## Collisional rf sheath at constant ion mean free path

The sheath law connects the ion current density $J_i$ at an electrode, the time-averaged sheath voltage $\bar V$ and the sheath thickness $s_m$ when ions collide many times on their way through a radio-frequency sheath. The derivation has three parts: the ion drift speed in a given field, the mean field produced by an oscillating electron front, and the elimination of the rf current.

### Premises and conventions

The sheath is planar. The coordinate $x$ runs from the plasma side, $x=0$, to the electrode, $x=s_m$. The field $E$ is positive when it points toward the electrode, $e$ is the elementary charge, and the ions are singly charged with mass $M$. The voltage $\bar V$ is the positive mean potential drop from $x=0$ to $x=s_m$.

1. **Ions.** There is no ionization in the sheath, and the ion density $n(x)$ is steady. The ions respond to the time-averaged field $\bar E(x)$. Their mean free path $\lambda_i$ does not depend on speed, and $\lambda_i\ll s_m$. Each collision is a charge transfer with a molecule at rest, so that it replaces a moving ion by an ion at rest.
2. **Electrons.** The high-voltage limit is taken by setting the electron temperature to zero. The electrons then end at a sharp front $x=s(t)$. For $x<s(t)$ the gas is quasineutral with $E=0$; for $x>s(t)$ there are no electrons.
3. **Current.** The rf current is sinusoidal with angular frequency $\omega$ and amplitude density $J_0\gg J_i$. The ion current, and the electron current to the electrode that balances it over a period, are dropped from the rf current balance.
4. **Front motion.** The front swings between $x=0$ and $x=s_m$ and touches the electrode once per period.

### Drift speed of the ions

Consider ions in a field $\bar E$ that is nearly constant over one free path. Their acceleration is $a=e\bar E/M$, and an ion of speed $v$ collides at the rate $v/\lambda_i$. For $v>0$ the steady velocity distribution $g(v)$ loses ions by collisions and receives none, since every new ion starts at $v=0$. Hence

$$
a\frac{dg}{dv}=-\frac{v}{\lambda_i}\,g,
\qquad
g(v)\propto \exp\!\left(-\frac{v^2}{2a\lambda_i}\right),\quad v>0 .
$$

The drift speed is the mean of $v$ over this half-Gaussian:

$$
u=\frac{\int_0^\infty v\,g\,dv}{\int_0^\infty g\,dv}
=\frac{a\lambda_i}{\sqrt{\pi a\lambda_i/2}}
=\left(\frac{2e\lambda_i\bar E}{\pi M}\right)^{1/2}.
\tag{1}
$$

Steady flow without ionization gives a constant ion current density,

$$
J_i=e\,n(x)\,u(x).
\tag{2}
$$

### Instantaneous and mean field

Gauss's law in the electron-free region, with $E=0$ at the front, gives

$$
E(x,t)=\frac{e}{\varepsilon_0}\int_{s(t)}^{x}n(x')\,dx',\qquad x>s(t).
\tag{3}
$$

Differentiating with respect to time yields the displacement current density

$$
\varepsilon_0\frac{\partial E}{\partial t}=-e\,n(s)\frac{ds}{dt}.
$$

By premise 3 this is the sinusoidal rf current. Choose the origin of the phase $\theta=\omega t$ so that the front is at $x=0$ when $\theta=0$. Then

$$
e\,n(s)\frac{ds}{dt}=J_0\sin\theta .
$$

Integration from $\theta=0$ gives the ion charge per area that the front has passed:

$$
e\int_0^{s(\theta)}n\,dx'=\frac{J_0}{\omega}(1-\cos\theta).
\tag{4}
$$

The front advances for $0<\theta<\pi$ and returns for $\pi<\theta<2\pi$. It therefore reaches the electrode at $\theta=\pi$.

Let $\phi(x)$, with $0\le\phi\le\pi$, be the phase at which the advancing front passes the point $x$. Equation (4) at $\theta=\phi$ becomes

$$
e\int_0^{x}n\,dx'=\frac{J_0}{\omega}(1-\cos\phi).
\tag{5}
$$

Define the field scale $E_0=J_0/(\varepsilon_0\omega)$. Subtracting (4) from (5) and inserting the difference in (3) gives

$$
E(x,t)=
\begin{cases}
E_0(\cos\theta-\cos\phi), & |\theta|<\phi,\\
0, & \phi<|\theta|\le\pi .
\end{cases}
\tag{6}
$$

The point $x$ is free of electrons for the phases $|\theta|<\phi$. The average over one period is

$$
\bar E=\frac{1}{2\pi}\int_{-\phi}^{\phi}E_0(\cos\theta-\cos\phi)\,d\theta
=\frac{E_0}{\pi}f(\phi),
\qquad
f(\phi)=\sin\phi-\phi\cos\phi .
\tag{7}
$$

Since $f(0)=0$ and $f'(\phi)=\phi\sin\phi>0$ for $0<\phi<\pi$, the mean field rises steadily from zero at $x=0$ to $E_0$ at the electrode, where $f(\pi)=\pi$.

### Position as a function of phase

The differential form of (5) is

$$
e\,n\,dx=\varepsilon_0E_0\sin\phi\,d\phi .
$$

Replace $en$ by $J_i/u$ from (2), and insert (7) in (1) for $u$:

$$
\frac{dx}{d\phi}
=\frac{\varepsilon_0E_0}{J_i}\,u\sin\phi
=\ell\,\sin\phi\,f(\phi)^{1/2},
\qquad
\ell=\frac{\varepsilon_0E_0}{J_i}
\left(\frac{2e\lambda_iE_0}{\pi^2M}\right)^{1/2}.
\tag{8}
$$

The factor $\pi^2$ contains one $\pi$ from the drift speed and one from the phase average. Integration over the full swing gives the thickness,

$$
s_m=\ell A,
\qquad
A=\int_0^\pi \sin\phi\,f(\phi)^{1/2}\,d\phi .
\tag{9}
$$

The mean voltage follows from the mean field, because the time average and the integral over the fixed interval $0<x<s_m$ can be interchanged:

$$
\bar V=\int_0^{s_m}\bar E\,dx
=\frac{E_0\ell}{\pi}B,
\qquad
B=\int_0^\pi \sin\phi\,f(\phi)^{3/2}\,d\phi .
\tag{10}
$$

Numerical integration gives $A=$ 1.949 and $B=$ 3.153.

The integrals converge at the plasma side even though the drift speed vanishes there. For small $\phi$, $f\simeq\phi^3/3$, so (8) gives $x\simeq 2\ell\phi^{7/2}/(7\sqrt3)$. Hence $\bar E\propto x^{6/7}$ and $n\propto\bar E^{-1/2}\propto x^{-3/7}$. This density is unbounded at $x=0$, but its integral is finite.

### Elimination of the rf current

Dividing (10) by (9) removes $\ell$:

$$
\frac{\bar V}{s_m}=\frac{B}{\pi A}E_0,
\qquad
E_0=\frac{\pi A}{B}\,\frac{\bar V}{s_m}.
\tag{11}
$$

The definition of $\ell$ and (9) can be solved for the ion current density:

$$
J_i=\frac{A\,\varepsilon_0}{\pi s_m}
\left(\frac{2e\lambda_i}{M}\right)^{1/2}E_0^{3/2}.
$$

Substituting (11) for $E_0$ produces the factor

$$
\frac{A}{\pi}\left(\frac{\pi A}{B}\right)^{3/2}
=\frac{\pi^{1/2}A^{5/2}}{B^{3/2}} .
$$

The sheath law is therefore

$$
\boxed{
J_i=K\,\varepsilon_0\left(\frac{2e}{M}\right)^{1/2}
\frac{\bar V^{3/2}\lambda_i^{1/2}}{s_m^{5/2}},
\qquad
K=\frac{\pi^{1/2}A^{5/2}}{B^{3/2}}
}
\tag{12}
$$

with $K=$ 1.68. The voltage in this law is the mean sheath voltage. Neither $\omega$ nor $J_0$ remains in it. Solved for the thickness, the law reads

$$
s_m=\left[
\frac{K\varepsilon_0}{J_i}
\left(\frac{2e}{M}\right)^{1/2}
\bar V^{3/2}\lambda_i^{1/2}
\right]^{2/5}.
\tag{13}
$$

Thus $s_m\propto \bar V^{3/5}\lambda_i^{1/5}J_i^{-2/5}$. If $\lambda_i$ is inversely proportional to pressure, then $s_m\propto p^{-1/5}$ at fixed $\bar V$, $J_i$ and gas temperature.

### Conditions contained in the premises

The drift formula requires a small relative change of $\bar E$ over one free path. From (7), (8) and (9),

$$
\lambda_i\frac{d\ln\bar E}{dx}
=\lambda_i\frac{\phi\sin\phi/f}{\ell\sin\phi\,f^{1/2}}
=\frac{\lambda_i}{s_m}\,\frac{A\,\phi}{f^{3/2}} .
\tag{14}
$$

At the electrode this equals $A\lambda_i/(\sqrt\pi\,s_m)$, which is small when $\lambda_i\ll s_m$. Near the plasma side, $\bar E\propto x^{6/7}$ turns the left side of (14) into $6\lambda_i/(7x)$. The local drift speed thus requires $x\gg\lambda_i$ there, and the condition $\lambda_i\ll s_m$ confines the excluded layer to a small fraction of the thickness.

The response to the mean field sets a condition on the frequency. At the electrode $\phi=\pi$, and (6) becomes $E=E_0(1+\cos\theta)$. The alternating part has amplitude $E_0$ and gives an ion between collisions a velocity oscillation of amplitude $eE_0/(M\omega)$. With $u_w$ for the drift speed (1) at $\bar E=E_0$, the relative amplitude is

$$
\frac{eE_0}{M\omega u_w}=\frac{\pi u_w}{2\omega\lambda_i}.
\tag{15}
$$

Premise 1 requires this ratio to be small at the electrode.

### Mean ion energy at the electrode

The ions that strike the electrode are weighted by their flux, so their velocity distribution is proportional to $v\,g(v)$. With $a=eE_0/M$, their mean kinetic energy is

$$
\langle\mathcal E\rangle
=\frac{\int_0^\infty \tfrac12Mv^3g\,dv}{\int_0^\infty v\,g\,dv}
=Ma\lambda_i
=e\lambda_iE_0
=\frac{\pi A}{B}\,\frac{\lambda_i}{s_m}\,e\bar V .
\tag{16}
$$

The ratio $\lambda_i/s_m$ therefore sets the fraction of $e\bar V$ that an ion carries to the surface on average.

### Numerical illustration: N₂ plasma in a nitride deposition reactor

Consider a model N₂ plasma at 500 mTorr with gas temperature 600 K. The ions are N₂⁺ with mass 28 amu. The charge-transfer cross section is an assumed, speed-independent value $\sigma=$ 5 × 10⁻¹⁹ m². The operating conditions are $\bar V=$ 200 V, $J_i=$ 1 A/m² and a drive frequency of 60 MHz. The results below belong to this model.

The ideal-gas law gives the neutral density $n_g=p/(k_BT_g)=$ 8.05 × 10²¹ m⁻³. With molecules at rest, the mean free path is

$$
\lambda_i=\frac{1}{n_g\sigma},
$$

which equals 0.249 mm. Equation (13) then gives

$$
s_m=\left[
\frac{K\varepsilon_0}{J_i}
\left(\frac{2e}{M}\right)^{1/2}
\bar V^{3/2}\lambda_i^{1/2}
\right]^{2/5},
$$

with the value **$s_m=$ 4.97 mm**.

The premises can be compared with this solution:

| Quantity | Value |
|---|---:|
| $\lambda_i/s_m$ | 0.050 |
| Mean field at the electrode, $E_0$ | 78.2 V/mm |
| Rf current density amplitude, $J_0=\omega\varepsilon_0E_0$ | 261 A/m² |
| $J_i/J_0$ | 0.0038 |
| Drift speed at the electrode, $u_w$ | 6530 m/s |
| Relative velocity oscillation, equation (15) | 0.11 |

The free path is less than one tenth of the sheath thickness, the ion current density is less than one hundredth of the rf amplitude, and the relative velocity oscillation at the electrode is below one fifth. By (16), the mean ion energy at the electrode is 19.4 eV, compared with $e\bar V=$ 200 eV for a collisionless fall through the mean voltage.

How does the pressure affect the two ratios that must be small for the ion model to hold? The plot shows $\lambda_i/s_m$ and the relative velocity oscillation (15) at the electrode for the same N₂⁺ ions, with $\bar V=$ 200 V, $J_i=$ 1 A/m², a drive frequency of 60 MHz, a gas temperature of 600 K and $\sigma=$ 5 × 10⁻¹⁹ m² held fixed. Raising the pressure lowers the first ratio but raises the second, so the two conditions limit the pressure from opposite sides.

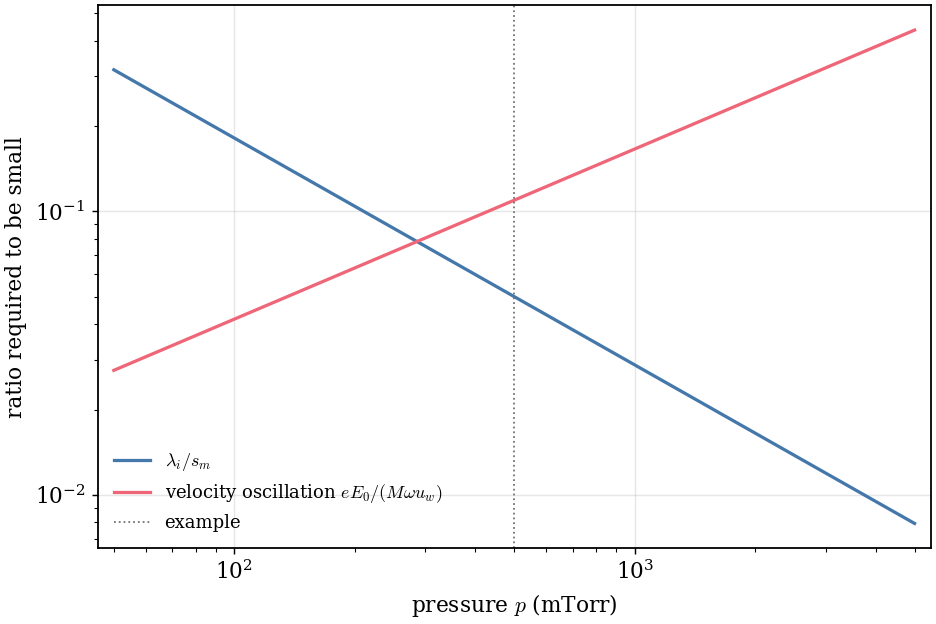

